# Ion-assisted desorption yield with site refilling

Consider a surface from which ions eject adsorbates while reactive neutrals fill the vacated sites. The number of adsorbates removed per ion depends on the coverage, and the coverage is set by the competition between the two fluxes. We derive the yield from the statistics of single impacts, solve for its steady value and its transient, and then add the abstraction of adsorbates by the neutrals themselves.

## Premises and conventions

1. **Sites.** A flat surface of area $A$, with periodic boundaries, carries $N=n_sA$ equivalent sites at positions $\mathbf r_j$. Each site is empty ($x_j=0$) or holds one adsorbate ($x_j=1$). Adsorbates do not move between sites, ions do not occupy sites, and bombardment changes neither the number nor the properties of the sites.

2. **Arrivals.** Ions and neutrals arrive as independent Poisson processes, uniformly over the surface. Their fluxes $\Gamma_i$ and $\Gamma_n$ are positive, constant in time and counted per unit area of the surface. Each impact is treated as instantaneous.

3. **Desorption.** An ion that lands at $\mathbf r$ empties the occupied site $j$ with probability $p(\mathbf r-\mathbf r_j)$, a function we call the footprint of the ion. This probability does not depend on the occupation of other sites, and for a given impact point the outcomes at different sites are independent. Each desorption event removes one adsorbate and frees one site. One ion may cause several events.

4. **Refilling.** Each neutral arrives at one site, and all sites are equally likely. If that site is empty, the neutral sticks with probability $s$, where $0<s\le 1$. If it is occupied, the neutral leaves and the site is unchanged.

5. **No other channel.** There is no thermal desorption, and desorbed particles do not return.

Angle brackets denote an average over the random arrivals and their outcomes. The coverage $\theta$ and the neutral-to-ion flux ratio $R$ are

$$
\theta=\frac1N\sum_j\langle x_j\rangle ,\qquad R=\frac{\Gamma_n}{\Gamma_i}. \tag{1}
$$

The yield $Y$ is the mean number of adsorbates ejected by ions per incident ion. It counts adsorbates, not substrate atoms, and the flux of adsorbates ejected by ions is $J=Y\Gamma_i$.

## The yield at a given coverage

Define the desorption cross section as the integral of the footprint over the surface,

$$
\sigma=\int p(\mathbf r)\,d^2r , \tag{2}
$$

and take it to be positive. The impact point has the uniform probability density $1/A$. One ion therefore empties a specified occupied site with probability $\sigma/A$, which is the same for every site.

The mean of a sum is the sum of the means. For a fixed configuration $\{x_j\}$, the mean number of adsorbates that one ion removes is thus

$$
\sum_j x_j\,\frac{\sigma}{A}=n_s\sigma\,\frac1N\sum_j x_j .
$$

This expression contains the number of occupied sites but not their arrangement. It remains to average over the configurations that ions encounter. A Poisson arrival in the interval from $t$ to $t+dt$ is independent of all earlier arrivals, and hence of the configuration they have produced. An arriving ion therefore samples the same distribution of configurations that defines $\theta(t)$ in Eq. (1), and

$$
Y(t)=Y_0\,\theta(t),\qquad Y_0=n_s\sigma . \tag{3}
$$

The constant $Y_0$ is the yield at full coverage. It is a sum of probabilities over many sites and may exceed one. The proportionality of yield and coverage follows from premises 1 to 3.

## The coverage equation

Ions strike the surface at the rate $\Gamma_iA$, and each empties a given occupied site with probability $\sigma/A$. Neutrals strike it at the rate $\Gamma_nA$, and each fills a given empty site with probability $s/N$. A Poisson process whose events are kept independently with a fixed probability is again a Poisson process, with its rate multiplied by that probability. The rate constants for emptying and filling one site are consequently

$$
k_d=\sigma\Gamma_i=\frac{Y_0\Gamma_i}{n_s},\qquad k_a=\frac{s\Gamma_n}{n_s}. \tag{4}
$$

Let $\theta_j=\langle x_j\rangle$ be the probability that site $j$ is occupied. The site is occupied at $t+dt$ if it was occupied at $t$ and has not been emptied, or if it was empty and has been filled. Two or more events in the interval have a probability of order $dt^2$, so

$$
\theta_j(t+dt)=\theta_j(t)\,(1-k_d\,dt)+[1-\theta_j(t)]\,k_a\,dt+O(dt^2).
$$

Subtract $\theta_j(t)$, divide by $dt$ and let $dt\to0$. The resulting equation is linear and has the same coefficients for all sites, so its average over sites is

$$
\frac{d\theta}{dt}=k_a(1-\theta)-k_d\,\theta . \tag{5}
$$

Multiplication by $n_s$ turns this into a balance of adsorbates per unit area,

$$
n_s\frac{d\theta}{dt}=s\Gamma_n(1-\theta)-Y_0\Gamma_i\,\theta . \tag{6}
$$

The first term on the right is the flux of neutrals that stick, and the second is the desorbed flux $J$.

## The steady yield

Set the left side of Eq. (6) to zero and divide by $\Gamma_i$. The steady coverage $\theta_{ss}$ obeys

$$
sR\,(1-\theta_{ss})=Y_0\,\theta_{ss}, \tag{7}
$$

which says that the number of neutrals captured per ion equals the number of adsorbates ejected per ion. Collecting the terms in $\theta_{ss}$ gives

$$
\theta_{ss}=\frac{k_a}{k_a+k_d}=\frac{sR}{sR+Y_0},\qquad 1-\theta_{ss}=\frac{Y_0}{sR+Y_0}. \tag{8}
$$

Insert this coverage in Eq. (3) and divide numerator and denominator by $sR$. Under premises 1 to 5 the steady yield per ion is

$$
\boxed{\,Y_{ss}=\frac{Y_0}{1+\dfrac{Y_0}{sR}}\,} \tag{9}
$$

The two fluxes enter through their ratio. Multiplying both by the same factor leaves the coverage and the yield unchanged and multiplies $J$ by that factor.

### Limits and bounds

The reciprocal of Eq. (9) is

$$
\frac1{Y_{ss}}=\frac1{Y_0}+\frac1{sR}. \tag{10}
$$

As a function of $1/R$, the quantity $1/Y_{ss}$ is a straight line with intercept $1/Y_0$ and slope $1/s$. Both terms on the right are positive, so $Y_{ss}$ is less than the smaller of $Y_0$ and $sR$. Their sum is at most twice the larger term, so $Y_{ss}$ is at least half of that smaller value.

The two sides of Eq. (7) give two forms of the yield, $Y_{ss}=Y_0\theta_{ss}=sR(1-\theta_{ss})$, and each displays one limit.

- For $sR\gg Y_0$ the coverage tends to one and $Y_{ss}\to Y_0$. Desorption is limited by the ions, with $J\to Y_0\Gamma_i$. The yield falls short of $Y_0$ by the fraction $1-\theta_{ss}$.
- For $sR\ll Y_0$ the coverage tends to zero and $Y_{ss}$ approaches $sR$. Desorption is limited by the supply of neutrals, with $J$ approaching $s\Gamma_n$, which contains neither the ion flux nor the cross section. The yield falls short of $sR$ by the fraction $\theta_{ss}$.

The crossover, at which $\theta_{ss}=1/2$ and $Y_{ss}=Y_0/2$, lies at

$$
R_{1/2}=\frac{Y_0}{s}. \tag{11}
$$

By Eq. (8), a yield equal to a fraction $f$ of $Y_0$ requires $R=R_{1/2}\,f/(1-f)$. Nine tenths of the full yield thus takes nine times the crossover ratio.

### Orders in the two fluxes

Dividing Eq. (10) by $\Gamma_i$ gives $1/J=1/(Y_0\Gamma_i)+1/(s\Gamma_n)$ for the steady desorbed flux. Differentiate this with respect to each flux while holding the other fixed:

$$
\frac{\partial\ln J}{\partial\ln\Gamma_i}=\frac{J}{Y_0\Gamma_i}=\theta_{ss},\qquad
\frac{\partial\ln J}{\partial\ln\Gamma_n}=\frac{J}{s\Gamma_n}=1-\theta_{ss}. \tag{12}
$$

The reaction order in the ion flux equals the coverage, the order in the neutral flux equals the fraction of empty sites, and the two orders add to one.

### The cycle of one site

The sum of reciprocals in Eq. (10) also follows from the history of a single site, which alternates between empty and occupied. The waiting time for a Poisson event of rate $k$ has the density $ke^{-kt}$ and the mean $1/k$. One cycle of filling and emptying therefore lasts on average

$$
t_c=\frac1{k_a}+\frac1{k_d}. \tag{13}
$$

Successive cycles are independent, and each releases one adsorbate. By the law of large numbers a site releases $1/t_c$ adsorbates per unit time over a long exposure, so $J=n_s/t_c$. Then $1/Y_{ss}=\Gamma_it_c/n_s$, and substitution of Eq. (4) returns Eq. (10). The reciprocals add because a site passes through the two waiting times in succession.

## Approach to the steady state

Since $k_a=(k_a+k_d)\theta_{ss}$, Eq. (5) can be written as

$$
\frac{d}{dt}(\theta-\theta_{ss})=-(k_a+k_d)(\theta-\theta_{ss}).
$$

For an initial coverage $\theta_0$ the solution is

$$
\theta(t)=\theta_{ss}+(\theta_0-\theta_{ss})\,e^{-t/\tau},\qquad
\frac1\tau=k_a+k_d=\frac{s\Gamma_n+Y_0\Gamma_i}{n_s}. \tag{14}
$$

The deviation decays for every $\theta_0$, so the steady state is unique and stable. Unlike the steady yield, the relaxation time $\tau$ depends on the absolute fluxes.

The yield averaged over an exposure of duration $t$ is the mean number of adsorbates ejected divided by the mean number of ions received. For constant ion flux it is the time average of $Y_0\theta$. Integration of Eq. (14) gives

$$
\bar Y(t)=Y_{ss}+Y_0(\theta_0-\theta_{ss})\,\frac{\tau}{t}\left(1-e^{-t/\tau}\right).
$$

For a surface that starts fully covered, Eq. (8) gives $(1-\theta_{ss})/\theta_{ss}=Y_0/(sR)$, and the relative excess over the steady yield is

$$
\frac{\bar Y(t)-Y_{ss}}{Y_{ss}}=\frac{Y_0}{sR}\,\frac{\tau}{t}\left(1-e^{-t/\tau}\right). \tag{15}
$$

The instantaneous yield converges exponentially. The averaged yield converges as $1/t$, because the extra adsorbates ejected at the start remain in the count.

## Correlations between sites

One ion can empty several sites at once, so the occupations of different sites need not be independent. To find their correlation, take two distinct sites $j$ and $l$ and let $P=\langle x_jx_l\rangle$ be the probability that both are occupied.

Write $p_j=p(\mathbf r-\mathbf r_j)$. By premise 3, an ion landing at $\mathbf r$ empties at least one of two occupied sites with probability

$$
1-(1-p_j)(1-p_l)=p_j+p_l-p_jp_l .
$$

The integral of this over impact points is $2\sigma-\sigma_2$, where

$$
\sigma_2=\int p(\mathbf r-\mathbf r_j)\,p(\mathbf r-\mathbf r_l)\,d^2r \tag{16}
$$

measures the overlap of the two footprints. Since $0\le p\le1$, it satisfies $0\le\sigma_2\le\sigma$.

A neutral fills one site at a time. The doubly occupied state is therefore created from states with one site occupied and the other empty, whose total probability is $\theta_j+\theta_l-2P$. Gain and loss together give

$$
\frac{dP}{dt}=k_a(\theta_j+\theta_l-2P)-k_d\left(2-\frac{\sigma_2}{\sigma}\right)P .
$$

In the steady state $\theta_j=\theta_l=\theta_{ss}$, so that $P_{ss}=2k_a\theta_{ss}/(2k_a+2k_d-k_d\sigma_2/\sigma)$. Divide numerator and denominator by $2(k_a+k_d)$ and use Eq. (8):

$$
P_{ss}=\frac{\theta_{ss}^2}{1-(1-\theta_{ss})\,\sigma_2/(2\sigma)}. \tag{17}
$$

Wherever the footprints overlap, $P_{ss}$ exceeds the value $\theta_{ss}^2$ of independent sites. Equation (9) holds in the presence of these correlations, because the rate of emptying a site is linear in the occupation of that site and $P$ does not enter Eq. (5). An event that required two occupied sites would instead have a mean rate proportional to $P$. It is premise 3 that closes the coverage equation.

## Abstraction by the incoming neutrals

Now change premise 4 in one respect. A neutral that arrives at an occupied site combines with the adsorbate with probability $b$, and the two leave together, so that the site becomes empty. For hydrogen atoms on a hydrogen-covered surface this step is

$$
\mathrm{H(g)}+\mathrm{H(ads)}\longrightarrow \mathrm{H_2(g)}+\text{empty site}.
$$

The argument that gave Eq. (4) adds $b\Gamma_n/n_s$ to the rate constant for emptying a site. The balance (6) becomes

$$
n_s\frac{d\theta}{dt}=s\Gamma_n(1-\theta)-b\Gamma_n\theta-Y_0\Gamma_i\theta . \tag{18}
$$

Setting the left side to zero gives the steady coverage $\theta_b$ with ions, and the steady coverage $\theta_n$ under neutrals alone:

$$
\theta_b=\frac{sR}{(s+b)R+Y_0},\qquad \theta_n=\frac{s}{s+b}. \tag{19}
$$

Equation (3) is unaffected by the new channel, so the steady yield of adsorbates ejected by ions is

$$
Y_b=Y_0\theta_b=\frac{Y_0}{1+\dfrac bs+\dfrac{Y_0}{sR}},\qquad
\frac1{Y_b}=\frac1{\theta_nY_0}+\frac1{sR}. \tag{20}
$$

This has the form of Eq. (10) with $Y_0$ replaced by $\theta_nY_0$, and it reduces to Eq. (9) for $b=0$. Abstraction lowers the yield by the fraction

$$
1-\frac{Y_b}{Y_{ss}}=\frac{bR}{(s+b)R+Y_0}, \tag{21}
$$

which rises from zero at small $R$ to $b/(s+b)$ at large $R$.

The slope of $1/Y_b$ against $1/R$ is still $1/s$, but the intercept is $1/(\theta_nY_0)$. Steady yields therefore determine $s$ and the product $\theta_nY_0$, and they cannot separate $Y_0$ from $b$. If the site density $n_s$ is known, the transient separates them. The coefficient of $\theta$ in Eq. (18) gives the relaxation rate

$$
\frac1{\tau_b}=\frac{(s+b)\Gamma_n+Y_0\Gamma_i}{n_s}, \tag{22}
$$

whose slope against $\Gamma_i$ at fixed $\Gamma_n$ is $Y_0/n_s=\sigma$ for any $b$.

The yield $Y_b$ also differs from the increase in total adsorbate removal that the ions cause. In a steady state the total removal equals the capture of neutrals, which is $s\Gamma_n(1-\theta_b)$ with ions and $s\Gamma_n(1-\theta_n)$ without them. The increase per ion is $\Delta Y=sR(\theta_n-\theta_b)$. The steady form of Eq. (18) can be rearranged to $(s+b)R(\theta_n-\theta_b)=Y_b$, and hence

$$
\Delta Y=\theta_n\,Y_b . \tag{23}
$$

For $b>0$ the increase is smaller than $Y_b$, because the ions lower the coverage and so reduce the loss by abstraction.

## Numerical illustration: hydrogen on silicon under Ar⁺ and atomic H

Take a model of a silicon surface on which each site binds one H atom, exposed to Ar⁺ ions of one energy and direction and to a flux of H atoms. All surface parameters are assumed, and the results are those of the model.

The sites form a square array of assumed density $n_s$ = 7 × 10¹⁴ cm⁻², so nearest neighbours are $d=n_s^{-1/2}$ = 0.378 nm apart. The assumed sticking probability is $s$ = 0.5. The footprint is taken to be Gaussian,

$$
p(\mathbf r)=p_0\,e^{-r^2/(2w^2)},
$$

with an assumed peak probability $p_0$ = 0.5 and an assumed width $w$ = 0.3 nm. In the limit of large area the integrals (2) and (16) extend over the whole plane. For the second, place the origin midway between the two sites, so that the squared distances from the impact point to the sites add to $2r^2+d^2/2$. The results are

$$
\sigma=2\pi w^2p_0,\qquad \sigma_2=\pi w^2p_0^2\,e^{-d^2/(4w^2)} .
$$

The cross section is $\sigma$ = 0.283 nm², and the yield at full coverage is $Y_0$ = 1.98 H atoms per ion. By Eq. (11) the crossover lies at $R_{1/2}$ = 3.96, and nine tenths of $Y_0$ is reached at $R$ = 35.6.

**Steady state without abstraction.** Let the fluxes be $\Gamma_i$ = 10¹⁵ cm⁻² s⁻¹ and $\Gamma_n$ = 10¹⁶ cm⁻² s⁻¹, so that $R$ = 10. Equation (4) gives $k_a$ = 7.14 s⁻¹ and $k_d$ = 2.83 s⁻¹, and a site completes one cycle in a mean time of 0.494 s. Equations (8) and (9) give a coverage $\theta_{ss}$ = 0.716 and a yield $Y_{ss}$ = 1.42 H atoms per ion. The desorbed flux is $J$ = 1.42 × 10¹⁵ cm⁻² s⁻¹, and by Eq. (12) it is of order 0.716 in the ion flux and 0.284 in the neutral flux. For nearest neighbours $\sigma_2/\sigma$ = 0.168, and Eq. (17) gives $P_{ss}/\theta_{ss}^2$ = 1.024.

**Transient.** The relaxation time from Eq. (14) is $\tau$ = 0.100 s. For an exposure of 1 s that starts from full coverage, Eq. (15) gives an averaged yield of 1.47, which is 4.0 % above the steady value.

**With abstraction.** For an assumed abstraction probability $b$ = 0.1, the H atoms alone maintain a coverage $\theta_n$ = 0.833. At the same fluxes as before, the ions lower it to $\theta_b$ = 0.627, with a relaxation time $\tau_b$ = 0.0877 s. They eject $Y_b$ = 1.24 H atoms per ion, while the total removal of adsorbed hydrogen rises by $\Delta Y$ = 1.03 atoms per ion.

**Dependence on the flux ratio.** Equations (8), (9) and (20) give the following values.

| $R$ | $sR$ | $\theta_{ss}$ | $Y_{ss}$ (no abstraction) | $Y_b$ (with abstraction) |
|---|---|---|---|---|
| 0.1 | 0.0500 | 0.0246 | 0.0488 | 0.0485 |
| 1 | 0.500 | 0.202 | 0.399 | 0.384 |
| 10 | 5 | 0.716 | 1.42 | 1.24 |
| 100 | 50 | 0.962 | 1.90 | 1.60 |

At the lowest ratio, $Y_{ss}$ lies 2.5 % below the supply limit $sR$, and abstraction lowers it by a further 0.49 %. At the highest ratio, $Y_{ss}$ lies 3.8 % below $Y_0$, and abstraction lowers it by a further 16 %. As $R\to\infty$ the yield tends to 1.98 H atoms per ion without abstraction and to $\theta_nY_0$ = 1.65 H atoms per ion with it.

The steady yields without and with abstraction are compared in the figure as functions of $R$, for $Y_0$ = 1.98, $s$ = 0.5 and, with abstraction, $b$ = 0.1. Both follow the supply limit $sR$ at small $R$, but they separate as the surface fills and level off at $Y_0$ and $\theta_nY_0$, respectively. The yield $Y_{ss}$ stays below the smaller of $sR$ and $Y_0$ and lies farthest from this bound at the crossover $R_{1/2}$ = 3.96, where it reaches only half of it.

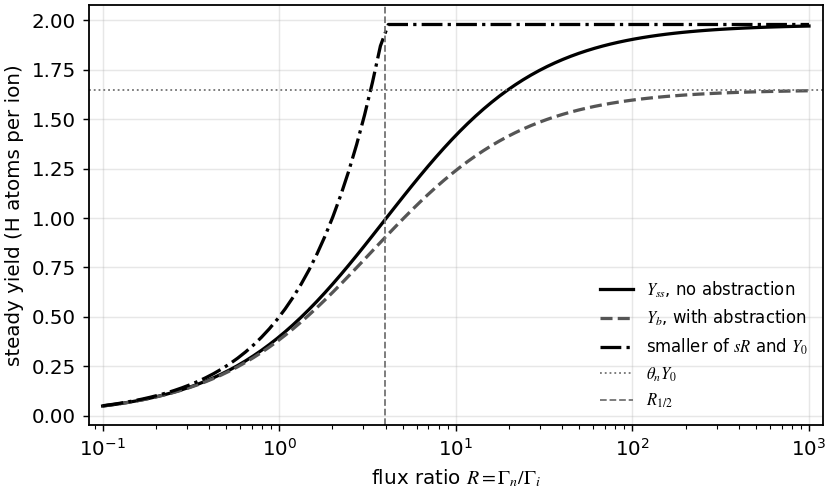

